# Chain tilt and cross-section of a thiolate inhibitor layer

A straight-chain thiolate layer on a metal line has two numbers that decide how densely it can cover the metal: the tilt of its chains and their cross-section. Both follow here from layer thicknesses, one lattice spacing and an assumed length per carbon. The metal line and its layer are a model system, and the data are made for this exercise and rounded as measured values are.

## The problem

Layers with different chain lengths are grown on the same facet. The anchors form a hexagonal lattice with one molecule per cell, and its spacing is the same for all chain lengths:

- lattice spacing $a$ = 0.468 nm, standard error $\sigma_a$ = 0.003 nm
- thickness $d$, from the metal surface to the chain ends, standard error $\sigma_d$ = 0.01 nm for each layer

| Carbons in the chain, $n$ | Thickness $d$ (nm) |
|---|---|
| 10 | 1.52 |
| 12 | 1.77 |
| 14 | 2.02 |
| 16 | 2.25 |
| 18 | 2.50 |

The length per carbon along the chain axis is an assumed parameter, $\ell$ = 0.127 nm, with an assumed standard error $\sigma_\ell$ = 0.001 nm. All errors are taken as independent.

**Find** the tilt $\theta$ from the surface normal, the chain cross-section $A_c$ perpendicular to the chain axis, and their standard errors. Then find the largest coverage the same chains can reach on a second facet with a site area $A_2$ = 0.15 nm².

## The model

**Packing.** Let all chains be all-trans, parallel and close-packed, with one chain on each surface area $A_s$. Here $A_c$ is the chain's full share of a plane perpendicular to its axis, gaps included. Projecting the area $A_s$ along the chains onto that plane shrinks it by $\cos\theta$, the cosine of the angle between the two planes. The projected area is the chain's share, so

$$A_s\cos\theta = A_c, \qquad \cos\theta=\frac{A_c}{A_s}\quad (A_s\ge A_c).$$

For the hexagonal lattice, $A_s=\tfrac{\sqrt3}{2}a^2$.

**Thickness.** Two further carbons lengthen an all-trans chain by $2\ell$ along its axis and leave the direction of its last bond unchanged. They raise the chain end by $2\ell\cos\theta$. For even $n$, with the same tilt and anchor geometry in every layer,

$$d = d_0 + b\,n,\qquad b=\ell\cos\theta .$$

The offset $d_0$ holds the contributions of the anchor and the chain end. It is unknown, so one thickness alone doesn't fix the tilt. The slope does, once $\ell$ is given.

**What the data can tell apart.** Combining the two relations gives

$$A_c\,\ell = A_s\,b .$$

Spacing and slope therefore fix the product $A_c\ell$, the volume per carbon in the chain. A larger $\ell$ with a proportionally smaller $A_c$ would fit the same data. This is why $\ell$ has to be supplied separately.

## Step 1: fit the line

With mean values $\bar n$ and $\bar d$ and $S=\sum_i(n_i-\bar n)^2$, least squares gives

$$b=\frac{\sum_i (n_i-\bar n)\,d_i}{S},\qquad d_0=\bar d-b\,\bar n .$$

The slope is a weighted sum of the $d_i$ with weights $(n_i-\bar n)/S$. The squares of these weights add up to $1/S$. The weights themselves add up to zero, so the errors of $b$ and $\bar d$ are uncorrelated. For the five layers,

$$\sigma_b=\frac{\sigma_d}{\sqrt S},\qquad \sigma_{d_0}=\sigma_d\sqrt{\frac15+\frac{\bar n^2}{S}} .$$

The results are

- $b$ = 0.1220 ± 0.0016 nm per carbon
- $d_0$ = 0.304 ± 0.023 nm

The squared residuals, divided by $\sigma_d^2$, sum to 1.2. Five points and two fitted parameters leave an expected value of 3 if the line and the stated errors are right. The sum lies below that value, so the residuals give no reason to enlarge $\sigma_d$.

## Step 2: infer tilt and cross-section

Write $c=\cos\theta$. Then

$$c=\frac b\ell,\qquad \theta=\arccos\frac b\ell,\qquad A_c=\frac{\sqrt3}{2}\,a^2\,\frac b\ell .$$

The numbers are $c$ = 0.961, $A_s$ = 0.1897 nm², and from them

- $\theta$ = 16.1°
- $A_c$ = 0.1822 nm²

The spacing $a$ enters $A_c$ but not $\theta$.

## Step 3: carry the errors through

**Cosine.** To first order, the relative errors of a quotient add in squares:

$$\left(\frac{\sigma_c}{c}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_\ell}{\ell}\right)^2 .$$

This gives $\sigma_c$ = 0.015. An upright layer would have $c=1$, which lies 2.7 standard errors above the inferred value.

**Tilt.** Since $dc=-\sin\theta\,d\theta$,

$$\sigma_\theta=\frac{\sigma_c}{\sin\theta}=\cot\theta\;\frac{\sigma_c}{c}\qquad\text{(in radians)}.$$

Here $\cot\theta$ = 3.5, so a relative error of one percent in $c$ becomes 2.0° in the tilt. The standard error is $\sigma_\theta$ = 3.0°.

The factor $\cot\theta$ grows without bound as $\theta\to0$, so the linear estimate needs a check. Inserting $c+\sigma_c$ and $c-\sigma_c$ directly into the arccosine gives the range from 12.8° to 18.9°. It reaches further down than up, because the second derivative of the arccosine, $-c/(1-c^2)^{3/2}$, is negative for $0<c<1$. Quote this range with the tilt.

The length per carbon $\ell$ is varied in the plot of the tilt, with the slope held at the fitted $b$ = 0.1220 nm and at one standard error, 0.0016 nm, to either side. The inferred tilt rises with $\ell$. Toward small $\ell$, where the chains come closer to upright, the curves spread apart, so the same error of the slope leaves the tilt less certain.

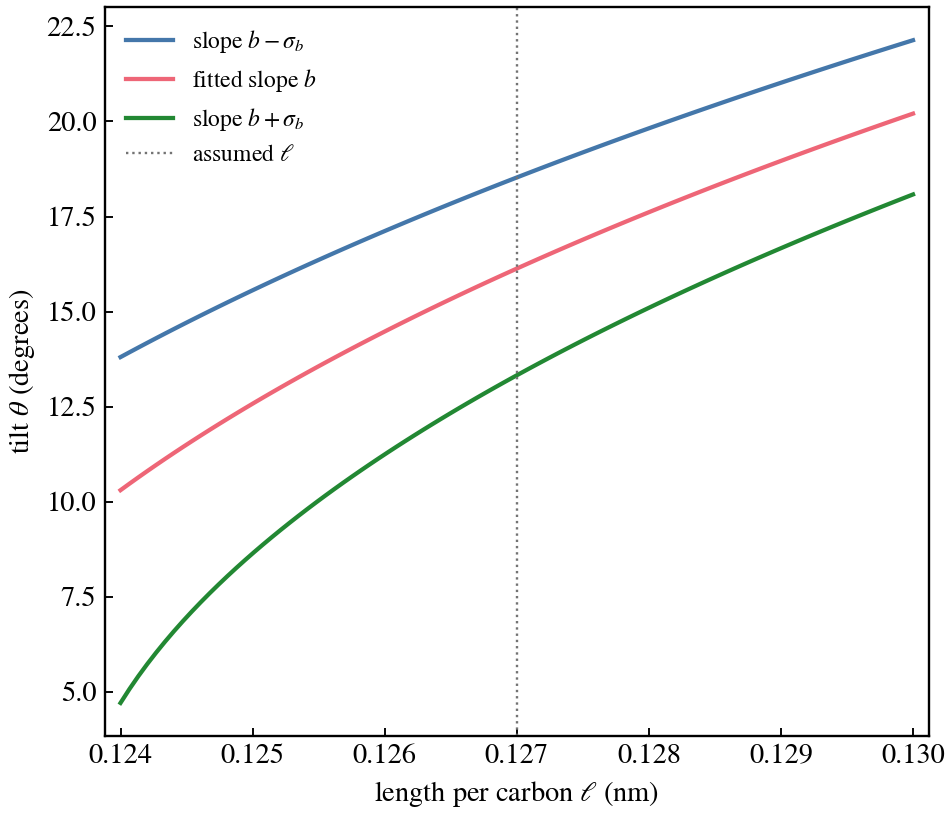

**Cross-section.** The spacing enters squared, so its relative error counts twice:

$$\left(\frac{\sigma_{A_c}}{A_c}\right)^2=4\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_\ell}{\ell}\right)^2 .$$

| Source | Contribution to $\sigma_{A_c}/A_c$ (%) |
|---|---|
| Spacing, $2\sigma_a/a$ | 1.3 |
| Slope, $\sigma_b/b$ | 1.3 |
| Length per carbon, $\sigma_\ell/\ell$ | 0.79 |
| Sum in squares | 2.0 |

Hence $A_c$ = 0.1822 ± 0.0036 nm². No factor $\cot\theta$ appears: the cross-section depends on the cosine itself, not on the angle.

## Step 4: cap the coverage on the second facet

The site area $A_2$ is taken as free of error. It lies more than three standard errors below $A_c$. The packing relation would then require $\cos\theta>1$, so a full layer doesn't fit.

Let $\rho$ be the number of chains per surface area. Each chain has the projected area $\cos\theta/\rho$ at its disposal and needs at least $A_c$. Therefore

$$\rho\le\frac{\cos\theta}{A_c}\le\frac1{A_c}.$$

The site density is $1/A_2$, so the occupied fraction of sites obeys

$$\Gamma=\rho A_2\le\Gamma_{\max}=\frac{A_2}{A_c}.$$

This is an upper bound. Reaching it takes upright chains and anchor positions that allow their close packing. With $A_2$ free of error, $\Gamma_{\max}$ has the same relative error as $A_c$:

$\Gamma_{\max}$ = 0.823 ± 0.016.

At least a fraction 0.18 of the sites on the second facet thus stays without a chain, for the inferred value of $A_c$.

## Answer

| Quantity | Inferred value | Standard error |
|---|---|---|
| Tilt $\theta$ (degrees) | 16.1 | 3.0 |
| Cross-section $A_c$ (nm²) | 0.1822 | 0.0036 |
| Largest coverage $\Gamma_{\max}$ on the second facet | 0.823 | 0.016 |

These values rest on the assumed $\ell$ and on parallel, all-trans, close-packed chains with the same cross-section on both facets.